## The disk and the question

A nanocrystalline diamond disk of radius $R=$ 10 µm vibrates in its lowest radial contour mode: every point moves along its radius, all in phase. Four changes are made, one at a time:

1. The radius grows to 11 µm.
2. The thickness $h$ doubles.
3. Poisson's ratio $\nu$ rises by 0.1, with Young's modulus $E$ and density $\rho$ unchanged.
4. The disk warms from 200 K to 210 K, with $E$ and $\nu$ held fixed.

**Does the frequency rise, fall or stay, and by how much?** Write down four signs before reading on.

## The frequency formula

The material is taken as linear, isotropic and undamped. The disk is free at its edge and faces, and thin enough for plane stress: $\sigma_{zz}=0$, with a radial displacement $u(r)\cos\omega t$ that is uniform through the thickness. Then the stress amplitudes are

$$\sigma_{rr}=\frac{E}{1-\nu^2}\left(u'+\nu\frac{u}{r}\right),\qquad \sigma_{\theta\theta}=\frac{E}{1-\nu^2}\left(\frac{u}{r}+\nu u'\right).$$

Radial momentum balance, $\sigma_{rr}'+(\sigma_{rr}-\sigma_{\theta\theta})/r=-\rho\omega^2u$, becomes

$$u''+\frac{u'}{r}-\frac{u}{r^2}+k^2u=0,\qquad k^2=\frac{\rho(1-\nu^2)\omega^2}{E}.$$

The solution that stays finite at the center is $u=A\,J_1(kr)$. At the free edge $\sigma_{rr}(R)=0$. With $\alpha=kR$ and $J_1'(\alpha)=J_0(\alpha)-J_1(\alpha)/\alpha$, this gives

$$\alpha J_0(\alpha)=(1-\nu)J_1(\alpha),\qquad \omega=\frac{\alpha}{R}\sqrt{\frac{E}{\rho(1-\nu^2)}}.$$

The lowest mode takes the smallest positive root $\alpha$.

### Numbers for the starting disk

The compiled elastic constants of diamond (Ioffe Institute, 300 K) are $C_{11}=$ 1079 GPa, $C_{12}=$ 124 GPa and $C_{44}=$ 578 GPa. The model disk consists of randomly oriented grains that share the same strain, and its grain boundaries add no compliance. The Voigt average then gives the bulk and shear moduli

$$\kappa=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5},$$

and from them

$$E=\frac{9\kappa G}{3\kappa+G},\qquad \nu=\frac{3\kappa-2G}{2(3\kappa+G)}.$$

The values are $E=$ 1150 GPa and $\nu=$ 0.0674. With an assumed density of 3500 kg/m³, the root is $\alpha=$ 1.892 and the model's frequency is $f=\omega/2\pi=$ 547 MHz.

## Change 1: a larger radius

**Stop and predict.** A larger disk has more mass. Does it also have a different stiffness for the same edge displacement?

Write $x=r/R$ and $u(r)=w(x)$. The largest strain energy and the largest kinetic energy in a cycle are

$$U=\frac{\pi Eh}{1-\nu^2}\int_0^1\left(w'^2+\frac{w^2}{x^2}+\frac{2\nu ww'}{x}\right)x\,dx,$$

$$T=\pi\rho h\,\omega^2R^2\int_0^1w^2x\,dx.$$

For a given shape and amplitude, $U$ does not contain $R$: the strains fall as $1/R$, while the area grows as $R^2$. The stiffness stays and the mass grows as $R^2$. Setting $U=T$ gives $\omega\propto1/R$, so the frequency must fall.

**Calculation.** The root $\alpha$ depends on $\nu$ alone, so the new frequency is the old one times $R/R_{\text{new}}$. It falls by 9.09 %, to 497 MHz.

## Change 2: twice the thickness

**Stop and predict.** Which of the two energies contains $h$?

Both do, each as one factor. Doubling $h$ doubles the stiffness and the mass together, and their ratio stays. The frequency change is 0, provided that the thicker disk still meets the plane-stress premise.

## Change 3: a larger Poisson's ratio

**Stop and predict.** The factor $1/\sqrt{1-\nu^2}$ rises with $\nu$. Does the root $\alpha$ add to this rise or oppose it?

The edge condition can be written as

$$q(\alpha)=-\nu,\qquad q(x)=\frac{xJ_1'(x)}{J_1(x)}.$$

For $\nu=0$ the edge sits at the first maximum of $J_1$, at $x=$ 1.84. For positive $\nu$, the circumferential stretch at the edge must be accompanied by a radial contraction, $u'(R)=-\nu u(R)/R$. The edge therefore lies beyond the maximum, where $J_1$ descends. A larger $\nu$ demands a steeper relative descent, which suggests a larger $\alpha$.

Bessel's equation confirms this:

$$x\,q'(x)=1-x^2-q^2.$$

Thus $q$ falls for $x>1$, and the first maximum already lies above 1. Differentiating $q(\alpha)=-\nu$ gives

$$\frac{d\alpha}{d\nu}=\frac{\alpha}{\alpha^2-1+\nu^2}>0.$$

Both effects raise the frequency:

$$\frac{1}{\omega}\frac{d\omega}{d\nu}=\frac{1}{\alpha^2-1+\nu^2}+\frac{\nu}{1-\nu^2}.$$

**Now predict the size.** Which term is larger for this disk?

The first term is 0.387 and the second is 0.0677, so the shift of the root dominates. Multiplying their sum by the step in $\nu$ predicts a rise of 4.55 %.

**Calculation.** Solving the edge condition again at $\nu=$ 0.167 gives $\alpha=$ 1.962. The frequency rises by 4.98 %, to 574 MHz. The linear prediction differs from this because it drops the terms of second and higher order in the step.

Had $\alpha$ been left at its old value, the factor $1/\sqrt{1-\nu^2}$ alone would have given a rise of 1.20 %.

The plot below shows the frequency relative to that of the starting disk as the step $\Delta\nu$ in Poisson's ratio varies, with $E$, $\rho$, $R$ and $h$ held fixed. The full result bends upward away from the linear prediction as the step grows. The curve with $\alpha$ kept at its old value stays below both, and its gap to the full result is the contribution of the shifted root.

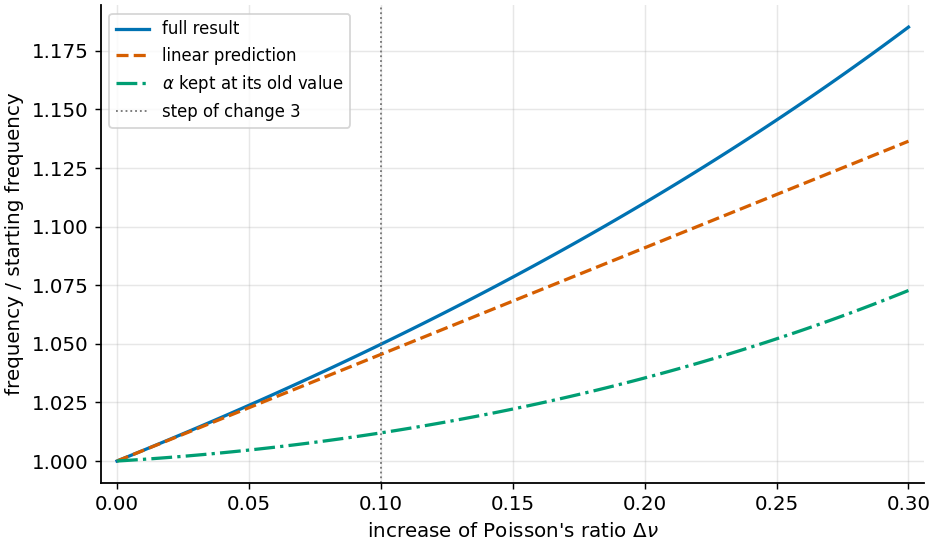

## Change 4: a warmer disk

**Stop and predict.** Warming enlarges the radius, and change 1 lowered the frequency. Does the same sign follow here?

In change 1 the density was fixed. Here the mass $M=\pi R^2h\rho$ is fixed instead. Replacing $\rho R^2$ by $M/(\pi h)$ gives

$$\omega=\alpha\sqrt{\frac{\pi Eh}{M(1-\nu^2)}}.$$

At fixed mass and elastic constants, the radius has dropped out and the thickness has entered. Expansion thickens the disk, so the frequency rises.

This agrees with change 2. There, extra thickness brought extra mass; here, the same mass is spread over a larger volume.

**Calculation.** Let all lengths grow by the factor $1+\varepsilon$. Then $\rho$ changes by the factor $(1+\varepsilon)^{-3}$, and

$$\frac{\omega_{\text{new}}}{\omega}=\frac{(1+\varepsilon)^{3/2}}{1+\varepsilon}=(1+\varepsilon)^{1/2}\approx1+\frac{\varepsilon}{2}.$$

The compiled linear expansion coefficient of diamond is 0.4 ppm/K (Kaye and Laby Online, 200 K). Taking it as constant over the step gives $\varepsilon=$ 4 ppm and a frequency rise of 2.00 ppm. This is the geometric contribution, since $E$ and $\nu$ were held fixed.

## Check your four predictions

| Change | Held fixed | Relative change of frequency |
|---|---|---|
| Radius to 11 µm | $E,\nu,\rho,h$ | −9.09 % |
| Thickness doubled | $E,\nu,\rho,R$ | 0 |
| $\nu$ raised by 0.1 | $E,\rho,R,h$ | +4.98 % |
| Warming by 10 K | $E,\nu$, mass | +2.00 ppm |

The assumed density cancels from every entry in the last column. It sets the frequencies in MHz, but not the relative responses.